# Pinch-off and saddle barrier of a low-barrier stripe

## Premises and conventions

I treat a step edge under a CoSi$_2$/n-Si(111) contact as a long stripe whose local Schottky barrier is lower than that of its surroundings. The metal fills $z<0$ and the silicon fills $z>0$. The stripe runs along $y$ and covers $|x|<L/2$ of the plane $z=0$.

All energies are electron energies measured from the metal's Fermi level. $E(x,z)$ is the conduction-band edge. The barrier is $\Phi_0$ outside the stripe and $\Phi_0-\Delta$ on it, with $\Delta>0$. The band bending far from the stripe, $V_b>0$, is also an energy.

My premises are:

1. The donors have uniform density $N_D$, are fully ionized, and are stripped of electrons up to a sharp depletion edge at $z=W$.
2. The stripe does not change this space charge. Its contribution to $E$ is bounded, obeys Laplace's equation in the half-space $z>0$ and vanishes far away.
3. $L\ll W$, and the region that decides the barrier lies at $z\ll W$.
4. Image-force lowering and tunnelling are left out, so a barrier means the highest band edge that an electron must pass.

## The uniform contact

With permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation for the electron energy reads $E_0''(z)=q^2N_D/\varepsilon$. The field vanishes at the depletion edge, so $E_0'(W)=0$, and the band edge there is $\Phi_0-V_b$. Integrating twice gives

$$E_0(z)=\Phi_0-V_b+\frac{q^2N_D}{2\varepsilon}(W-z)^2 .$$

The condition $E_0(0)=\Phi_0$ fixes the depletion width:

$$W=\sqrt{\frac{2\varepsilon V_b}{q^2N_D}},\qquad E_0(z)=\Phi_0-V_b+V_b\left(1-\frac zW\right)^2 .$$

Expanding the square,

$$E_0(z)=\Phi_0-\frac{2V_b}{W}z+\frac{V_b}{W^2}z^2 .$$

For $z\ll W$ I keep the linear term, which is a uniform field. I put the quadratic term back further down to obtain its leading effect.

## What the stripe adds

I write $E=E_0+u$. By premise 2, $u$ is harmonic for $z>0$. On the plane $z=0$ it equals $-\Delta$ on the stripe and zero outside.

The function $\arctan[(x\pm L/2)/z]$ is harmonic, because up to sign and a constant it is the polar angle about a stripe edge. As $z\to0^+$ it tends to $+\pi/2$ or $-\pi/2$, according to the sign of $x\pm L/2$. The difference of the two arctangents therefore tends to $\pi$ on the stripe and to zero outside, and

$$u(x,z)=-\frac{\Delta}{\pi}\left[\arctan\frac{x+L/2}{z}-\arctan\frac{x-L/2}{z}\right].$$

The bracket is the angle which the stripe subtends at $(x,z)$, so $u$ is bounded and vanishes far away. Two bounded solutions could differ by a bounded harmonic function with zero boundary value except at the two edges. The extended maximum principle makes that difference zero, so this $u$ is the solution.

On the centre line $x=0$ the two terms are equal in size and add:

$$u(0,z)=-\frac{2\Delta}{\pi}\arctan\frac{L}{2z}.$$

## Pinch-off

In the uniform field the slope along the centre line is

$$\frac{\partial E}{\partial z}(0,z)=-\frac{2V_b}{W}+\frac{\Delta L}{\pi\,(z^2+L^2/4)} .$$

The second term falls steadily with $z$ and is largest at the metal, where

$$\frac{\partial E}{\partial z}(0,0^+)=-\frac{2V_b}{W}+\frac{4\Delta}{\pi L}.$$

There are two cases.

- If this slope is negative or zero, the band edge falls at every $z>0$. An electron leaving the stripe's centre meets no barrier above $\Phi_0-\Delta$.
- If the slope is positive, the band edge first rises and then falls. The top of the barrier has moved into the silicon, and the stripe is pinched off.

The condition for pinch-off is thus

$$\boxed{\frac{\Delta}{V_b}>\frac{\pi L}{2W}}$$

I still have to check that the centre is the last place to be pinched off. At a general point of the stripe the slope of $u$ at the metal is

$$\frac{\partial u}{\partial z}(x,0^+)=\frac{\Delta}{\pi}\left[\frac1{L/2+x}+\frac1{L/2-x}\right]=\frac{\Delta}{\pi}\,\frac{L}{L^2/4-x^2}.$$

This is smallest at $x=0$. Once the centre is pinched off, the band edge rises away from the metal over the whole stripe.

## The stationary point is a saddle, and it sets the barrier

I introduce the length

$$z_0=\sqrt{\frac{\Delta LW}{2\pi V_b}} .$$

Setting the centre-line slope to zero gives $z^2+L^2/4=z_0^2$, hence

$$z_s=\sqrt{z_0^2-\frac{L^2}{4}} .$$

This is real and positive when $z_0>L/2$, which is the pinch-off condition again. The slope changes from positive to negative at $z_s$, so $E$ has a maximum along $z$.

Across the stripe I need the derivative

$$\frac{\partial E}{\partial x}=\frac{2\Delta L\,xz}{\pi\,[(x+L/2)^2+z^2]\,[(x-L/2)^2+z^2]} .$$

It has the sign of $x$. On every plane of constant $z$ the band edge is therefore lowest at $x=0$, and the stationary point is a saddle.

It also sets the barrier. Any path from the metal to the interior beyond $z_s$ must cross the plane $z=z_s$, where the band edge is nowhere below $E(0,z_s)$. The straight path along the centre line reaches this value and does not exceed it. The lowest possible peak is therefore $\Phi_s=E(0,z_s)$.

## Barrier lowering in the uniform field

I define the lowering as $\delta=\Phi_0-\Phi_s$. On the centre line,

$$\delta=\frac{2V_b}{W}z_s+\frac{2\Delta}{\pi}\arctan\frac{L}{2z_s}.$$

With $\lambda=L/(2z_0)$, the definition of $z_0$ gives $2\Delta/\pi=2V_bz_0/(W\lambda)$. The saddle is at $z_s=z_0\sqrt{1-\lambda^2}$, and the arctangent becomes $\arctan(\lambda/\sqrt{1-\lambda^2})=\arcsin\lambda$. So

$$\delta=\frac{2V_bz_0}{W}\left[\sqrt{1-\lambda^2}+\frac{\arcsin\lambda}{\lambda}\right],\qquad 0<\lambda<1 .$$

At the threshold, $\lambda=1$ and $z_0=L/2$. The formula then gives $\delta=\pi LV_b/(2W)=\Delta$. The saddle barrier joins the stripe's own barrier continuously, as it must.

## The strong limit

Strong pinch-off means $L/2\ll z_0\ll W$. The first inequality is $\lambda\ll1$, and the second keeps the saddle in the region of uniform field. Then $z_s\to z_0$:

$$\boxed{z_s\simeq\sqrt{\frac{\Delta LW}{2\pi V_b}}}$$

The bracket in $\delta$ tends to 2, so that

$$\delta\simeq\frac{4V_b}{W}\sqrt{\frac{\Delta LW}{2\pi V_b}},$$

$$\boxed{\delta\simeq\sqrt{\frac{8\Delta LV_b}{\pi W}}}$$

Half of this lowering comes from the field of the depletion layer and half from the stripe. In this limit $\Delta$ and $L$ enter through their product alone, because the far potential of the stripe is $-\Delta L/(\pi z)$.

Dividing by $\Delta$ gives $\delta/\Delta\simeq4\lambda/\pi$. This is the fraction of the local barrier offset that survives at the saddle.

## Leading corrections

To see what the strong limit drops, I return to the parabolic $E_0$ and set $t=z/z_0$ and $\eta=z_0/W$. The centre-line lowering is then

$$\Phi_0-E(0,z)=\frac{2V_bz_0}{W}\,g(t),\qquad g(t)=t+\frac1\lambda\arctan\frac{\lambda}{t}-\frac{\eta t^2}{2}.$$

The saddle is the local minimum of $g$ near $t=1$. For small $\lambda$,

$$g(t)\simeq t+\frac1t-\frac{\lambda^2}{3t^3}-\frac{\eta t^2}{2}.$$

The unperturbed part $t+1/t$ has zero slope at $t=1$. To first order in $\lambda^2$ and $\eta$, the minimum value therefore changes by the added terms evaluated at $t=1$:

$$\delta\simeq\sqrt{\frac{8\Delta LV_b}{\pi W}}\left(1-\frac{\lambda^2}{6}-\frac{\eta}{4}\right).$$

Both corrections reduce the lowering. They cover the finite stripe width and the curvature of the bands, within premise 2.

## Dependence on bias

At fixed $N_D$, $W\propto V_b^{1/2}$. The strong limit then gives $\delta\propto V_b^{1/4}$ and

$$\frac{d\delta}{dV_b}=\frac{\delta}{4V_b}.$$

A forward bias $V_a$ reduces $V_b$ by $qV_a$. With $\Phi_0$, $\Delta$ and $L$ fixed,

$$\frac{d\Phi_s}{d(qV_a)}=\frac{\delta}{4V_b}>0 .$$

The saddle barrier rises under forward bias.

## Numerical illustration: a step edge under CoSi$_2$/n-Si(111)

I take zero applied bias, 300 K and a donor density of 10¹⁶ cm$^{-3}$. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The remaining inputs are assumed model parameters:

- surrounding barrier $\Phi_0=$ 0.65 eV
- distance from the Fermi level to the conduction-band edge in the bulk, 0.2 eV
- stripe width $L=$ 3 nm
- barrier offset on the stripe $\Delta=$ 0.3 eV

The band bending is the difference of the first two energies, $V_b=$ 0.450 eV, and the depletion width is $W=$ 241 nm.

**Pinch-off.** The ratio $\Delta/V_b$ is 0.667, while the threshold $\pi L/(2W)$ is 0.0195. The stripe is pinched off. For this width, an offset above 8.79 meV suffices.

**Strong limit.** The small ratios are $\lambda=$ 0.171 and $\eta=$ 0.0363. The boxed formulas give

| Quantity | Value |
|---|---|
| saddle depth $z_s$ | 8.76 nm |
| barrier lowering $\delta$ | 65.4 meV |
| saddle barrier $\Phi_s$ | 0.585 eV |
| surviving fraction $\delta/\Delta$ | 0.218 |

**Check against the full centre line.** Solving for the stationary point with the parabolic band and the complete arctangent puts the saddle at 8.80 nm and the lowering at 64.5 meV. The first-order corrected formula gives 64.5 meV.

For this model step edge, the electron barrier above the stripe is therefore 0.586 eV, compared with 0.350 eV at the metal surface of the stripe itself.

The band edge in front of the stripe climbs steeply from the metal, peaks at the saddle and then falls, approaching the edge of the uniform contact from below. Both curves show $E(0,z)$ with the parabolic band bending, for $V_b=$ 0.450 eV and $W=$ 241 nm; the stripe has $L=$ 3 nm and $\Delta=$ 0.3 eV. The marked values are the depth $z_s$ and the height $\Phi_s$ of the saddle from the full centre-line solution.

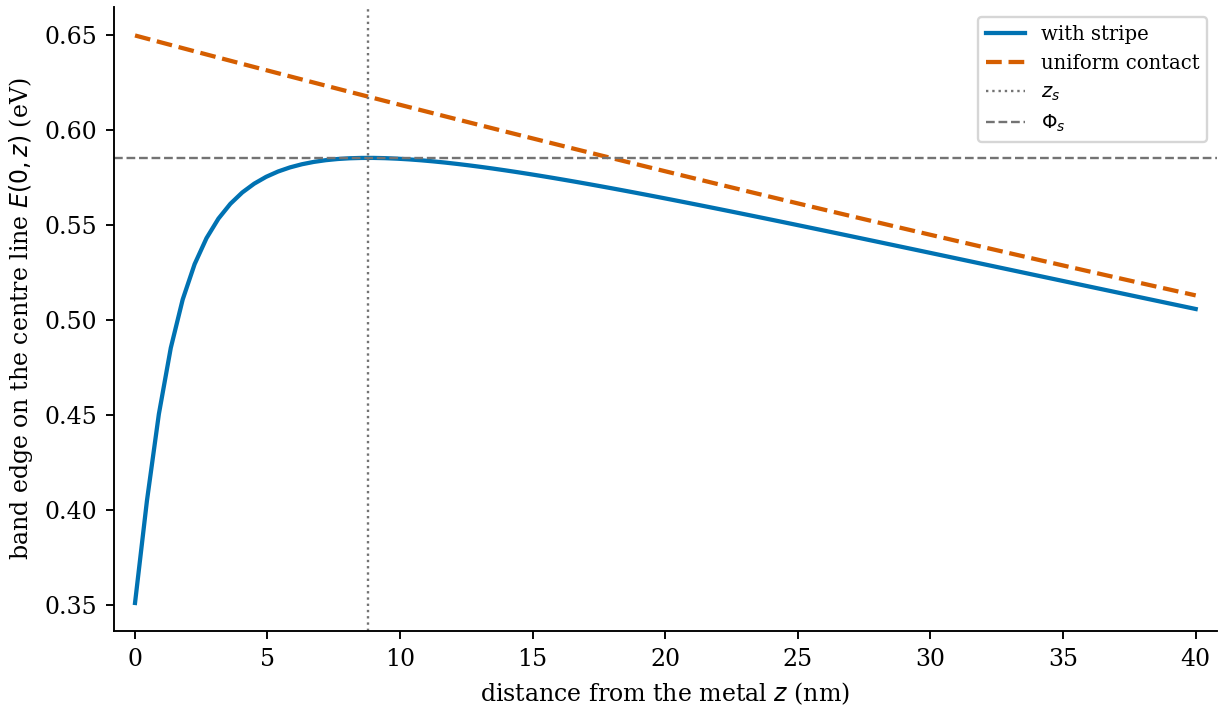

